# Charge-sharing majority on a DRAM bitline: a lost capacitance

## Set-up and conventions

A bitline of capacitance $C_b$ is precharged to $V_{DD}/2$ and then left floating. I open $N$ cells onto it together, with $N$ odd. Each cell has capacitance $C$; $k$ of them store $V_{DD}$ and the other $N-k$ store 0. I want the shift of the bitline,

$$\Delta V = V_f - \frac{V_{DD}}{2},$$

where $V_f$ is the common potential after the charge has settled. A positive $\Delta V$ is read as 1 and a negative one as 0.

My premises are these:

- The capacitances do not depend on voltage.
- The access transistors act as resistive switches that store no charge and inject none.
- Nothing leaks, and no other line couples to the bitline.
- The sense amplifier stays off until the potentials have settled.
- The far plates of all capacitors sit at fixed potentials.

The column I work with is of an older DRAM type: $C =$ 30 fF, $C_b =$ 250 fF and $V_{DD} =$ 2.5 V.

## Attempt 1: WRONG, kept for the diagnosis

I measure every potential from the precharge level. A cell storing $V_{DD}$ then holds an excess charge $+CV_{DD}/2$, and a cell storing 0 holds $-CV_{DD}/2$. The bitline itself starts with no excess. The total is

$$Q_x = k\,\frac{CV_{DD}}{2} - (N-k)\,\frac{CV_{DD}}{2} = (2k-N)\,\frac{CV_{DD}}{2}. \tag{1}$$

When the cells open, this charge goes onto the bitline. The bitline has capacitance $C_b$, so

$$\Delta V_{\text{wrong}} = \frac{Q_x}{C_b} = \frac{(2k-N)\,C\,V_{DD}}{2C_b}. \tag{2, wrong}$$

For three cells with two of them high, this gives a shift of 150 mV. The wrong conclusion that follows is that a vote won by one cell produces the same signal whether 3, 5 or 9 cells take part, because $N$ enters (2) through the difference $2k-N$ alone.

## The symptom

The sign of (2) raises no alarm. It is positive when $k > N/2$ and negative when $k < N/2$, as a majority should be. A truth table therefore cannot expose the mistake, and I have to look at magnitudes.

**Unanimous vote, many cells.** I set $k=N$. Equation (2) then puts the bitline at

$$V_{\text{wrong}} = \frac{V_{DD}}{2}\left(1+\frac{NC}{C_b}\right).$$

This exceeds $V_{DD}$ as soon as $NC > C_b$. In my column $C_b/C =$ 8.33, so the first odd $N$ that does it is 9. There the formula claims 2.60 V on a line that was connected to nothing above 2.5 V.

That cannot happen. A resistive switch carries current from its higher side to its lower side. The node with the highest potential in the connected group can therefore lose charge but cannot gain any, and the highest potential in the group cannot rise. It starts at $V_{DD}$, so $V_f \le V_{DD}$. Equation (2) breaks this bound.

**Unanimous vote, three cells.** The overshoot needs nine cells, and I would like a symptom at $N=3$. Energy supplies one. For this test I put all far plates at ground, so that no source does work during the sharing. The stored energy may then fall, through heat in the switches, but may not rise.

With $a = NC/C_b$ and $k=N$, the energy before sharing is

$$E_i = \frac12 C_b\left(\frac{V_{DD}}{2}\right)^2 (1+4a),$$

since each cell starts at twice the bitline potential. If all capacitors ended at $V_{\text{wrong}}$, the energy afterwards would be

$$E_{\text{wrong}} = \frac12 C_b\left(\frac{V_{DD}}{2}\right)^2 (1+a)^3.$$

One factor $1+a$ comes from the total capacitance and two come from the squared potential. The difference has the sign of

$$(1+a)^3-(1+4a) = a\,(a^2+3a-1),$$

which is positive for $a > (\sqrt{13}-3)/2 =$ 0.303. Three cells in my column give $a =$ 0.360, above that threshold. The numbers are 477 fJ before and 491 fJ after: a passive circuit that has gained 14.7 fJ. The attempt is dead at $N=3$ already.

## The faulty line

Equation (1) is sound. It counts the excess charge of the isolated group, and that charge is conserved. The fault is in the next step, **"the bitline has capacitance $C_b$, so $\Delta V = Q_x/C_b$"**.

The cells remain connected while the potentials settle. They end at the same potential as the bitline, so they too keep part of the excess charge. Dividing by $C_b$ hands all of $Q_x$ to the bitline and then leaves the cells sitting at $V_f$ with further charge that nobody supplied. The tally shows how much. With every capacitor at $V_{DD}/2+\Delta V_{\text{wrong}}$, the total excess would be

$$(C_b+NC)\,\Delta V_{\text{wrong}} = Q_x + NC\,\Delta V_{\text{wrong}}.$$

The second term is charge created from nothing. For $N=3$, $k=2$ it amounts to 13.5 fC, against a true excess $Q_x$ of 37.5 fC.

## The mended derivation

I now write the charge balance in full, with the cell plates at a fixed potential $V_P$ and the bitline charge counted from ground. Before the cells open, the charge on the nodes that will be joined is

$$Q_i = C_b\frac{V_{DD}}{2} + kC(V_{DD}-V_P) + (N-k)C(0-V_P).$$

After settling, all these nodes are at $V_f$:

$$Q_f = C_bV_f + NC(V_f-V_P).$$

The joined nodes are isolated, so $Q_i=Q_f$. The term $-NCV_P$ stands on both sides and cancels. What remains is

$$V_f = \frac{C_bV_{DD}/2 + kCV_{DD}}{C_b+NC}. \tag{3}$$

This is the average of the initial potentials, weighted by capacitance. It therefore lies between the lowest and the highest of them, and the overshoot is gone. Subtracting the precharge level gives

$$\Delta V = \frac{C_bV_{DD}/2+kCV_{DD}-(C_b+NC)V_{DD}/2}{C_b+NC},$$

and the $C_b$ terms in the numerator cancel:

$$\boxed{\;\Delta V = \frac{(2k-N)\,C\,V_{DD}}{2\,(C_b+NC)}\;} \tag{4}$$

The denominator is positive, so the sign of $\Delta V$ is the sign of $2k-N$. Because $N$ is odd, $2k-N$ is an odd integer and cannot vanish. The bitline moves up when more than half of the cells store 1 and down when fewer than half do. That is the majority of the stored bits.

**Energy again.** With the plates at ground, the energy lost under (4) can be written as

$$E_i-E_f = \frac12\left[C_b\,\Delta V^2 + kC\left(\frac{V_{DD}}{2}-\Delta V\right)^2 + (N-k)C\left(\frac{V_{DD}}{2}+\Delta V\right)^2\right].$$

Each term is a capacitance times the square of that capacitor's own change of potential. The sum cannot be negative, so the second symptom is gone as well.

**Many cells.** For $k=N$ and $N\to\infty$, (4) tends to $V_{DD}/2$: the bitline approaches $V_{DD}$ from below. Equation (2) grows without bound in the same limit.

## A second route, through the current

I want a check that does not start from the charge balance of the final state. Let every switch have the same resistance $r$, let $V_b(t)$ be the bitline potential and let $\bar V(t)$ be the mean of the cell potentials. Adding up the switch currents gives

$$C_b\frac{dV_b}{dt} = \frac{N(\bar V-V_b)}{r},\qquad C\frac{d\bar V}{dt} = \frac{V_b-\bar V}{r}.$$

The difference $u=\bar V-V_b$ then obeys $du/dt=-\lambda u$ with

$$\lambda = \frac{1}{rC}+\frac{N}{rC_b} = \frac{C_b+NC}{r\,C\,C_b},\qquad u(0)=\frac{kV_{DD}}{N}-\frac{V_{DD}}{2}=\frac{(2k-N)V_{DD}}{2N}.$$

Integrating the current into the bitline,

$$\Delta V = \int_0^\infty \frac{N\,u(0)}{rC_b}\,e^{-\lambda t}\,dt = \frac{N\,u(0)}{rC_b\lambda} = \frac{(2k-N)\,C\,V_{DD}}{2(C_b+NC)},$$

which is (4). The resistance drops out.

This route also shows what the slip means physically. Suppose I hold the bitline at $V_{DD}/2$ while I work out how the cells discharge. The decay rate becomes $1/(rC)$ in place of $\lambda$, and the same integral returns (2). The wrong attempt lets each cell end at the precharge level, whereas in fact each cell ends at $V_f$.

## Size of the error

Dividing (2) by (4) gives

$$\frac{\Delta V_{\text{wrong}}}{\Delta V} = 1+\frac{NC}{C_b}.$$

The relative excess is $NC/C_b$. It does not depend on the data or on $V_{DD}$, and it grows in proportion to the number of cells.

For three cells, all four possible counts give:

| $k$ | Bit read | Correct $\Delta V$ (mV) | Wrong $\Delta V$ (mV) |
|---|---|---|---|
| 0 | 0 | −331 | −450 |
| 1 | 0 | −110 | −150 |
| 2 | 1 | 110 | 150 |
| 3 | 1 | 331 | 450 |

The wrong formula is too large by 36 percent in every row. In the row $k=2$ the excess is 39.7 mV.

The closest vote has $|2k-N|=1$, and it sets the margin of the operation:

$$\Delta V_{\min} = \frac{C\,V_{DD}}{2(C_b+NC)}.$$

| $N$ | Correct margin (mV) | Wrong margin (mV) | Excess (percent) |
|---|---|---|---|
| 1 | 134 | 150 | 12 |
| 3 | 110 | 150 | 36 |
| 5 | 93.8 | 150 | 60 |
| 7 | 81.5 | 150 | 84 |
| 9 | 72.1 | 150 | 108 |

The third column is flat and the second falls. Each added pair of cells loads the bitline with another $2C$, even when the two new votes cancel each other. The slip hides exactly this cost.

## What the error does to a decision

I give the sense amplifier an assumed threshold $v =$ 100 mV: in this model it reads a shift correctly when $|\Delta V|\ge v$. The closest vote passes if

$$\frac{C\,V_{DD}}{2(C_b+NC)}\ge v \quad\Longleftrightarrow\quad N\le \frac{V_{DD}}{2v}-\frac{C_b}{C}.$$

The right-hand side is 4.17, so the largest odd number of cells is 3. The wrong margin of 150 mV lies above the threshold for every $N$, so equation (2) would approve a vote of five. The true margin there is 93.8 mV, which misses the threshold by 6.25 mV.

The plot below shows both margins against $N$ for $C =$ 30 fF, $C_b =$ 250 fF and $V_{DD} =$ 2.5 V, with points at the odd numbers of cells that a vote can have. The correct margin falls through the threshold between three and five cells, while the wrong one stays above it throughout.

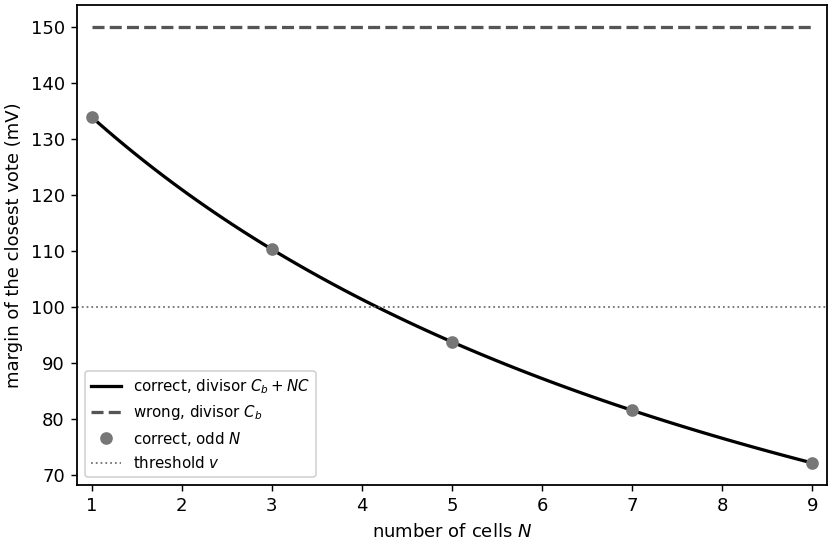

The three-cell vote that survives is enough for two-input AND and OR. I store bits $A$ and $B$ in two cells and a control bit in the third. With the control at 0, $k=A+B$, and the bitline rises when both bits are 1: this is AND. With the control at 1, $k=A+B+1$, and the bitline rises when at least one of them is 1: this is OR. Both operations contain votes with $|2k-N|=1$, so both have the margin of the row $N=3$.

## The error read backwards

The slip also does damage when I infer $C$ from a shift. Solving (4) for the cell capacitance gives

$$C = \frac{2C_b\,\Delta V}{(2k-N)V_{DD}-2N\,\Delta V},$$

while (2) gives $2C_b\Delta V/[(2k-N)V_{DD}]$. If I feed the correct three-cell shift of 110 mV into the second expression, it returns 22.1 fF for a cell that has 30 fF. An error that overstates the signal in one direction understates the capacitance in the other.

## How much the majority depends on equal cells

The sign in (4) rests on equal capacitances. I let cell $i$ have capacitance $C_i$ and write $s_i=+1$ for a stored 1 and $s_i=-1$ for a stored 0. The same charge balance gives

$$\Delta V = \frac{V_{DD}}{2}\,\frac{\sum_i s_iC_i}{C_b+\sum_i C_i}.$$

The denominator again leaves the sign alone; the numerator is a vote weighted by capacitance. Let all $C_i$ lie between $C(1-\delta)$ and $C(1+\delta)$, with $0\le\delta<1$, and let $j>N/2$ cells form the majority. The worst case gives the majority the smallest cells and the minority the largest. The net weight in favour of the majority is then

$$C\left[j(1-\delta)-(N-j)(1+\delta)\right] = C\left[(2j-N)-N\delta\right].$$

It is smallest for the closest vote, $2j-N=1$, where it equals $C(1-N\delta)$. The sign is the majority for every pattern of data if

$$\delta < \frac1N.$$

For three cells the permitted spread is one third either way. The bitline capacitance does not enter this condition: $C_b$ sets the size of the signal, and the matching of the cells decides whether its sign can be trusted.

## The check I keep from this

Before I divide a shared charge by a capacitance, I list every node that ends at the common potential. Here the list is one bitline and $N$ cells, so the divisor is $C_b+NC$. The quick test is the unanimous vote: with every cell at $V_{DD}$, the result must stay at or below $V_{DD}$ for any $N$. Equation (4) passes it, and equation (2) fails it at nine cells in this column.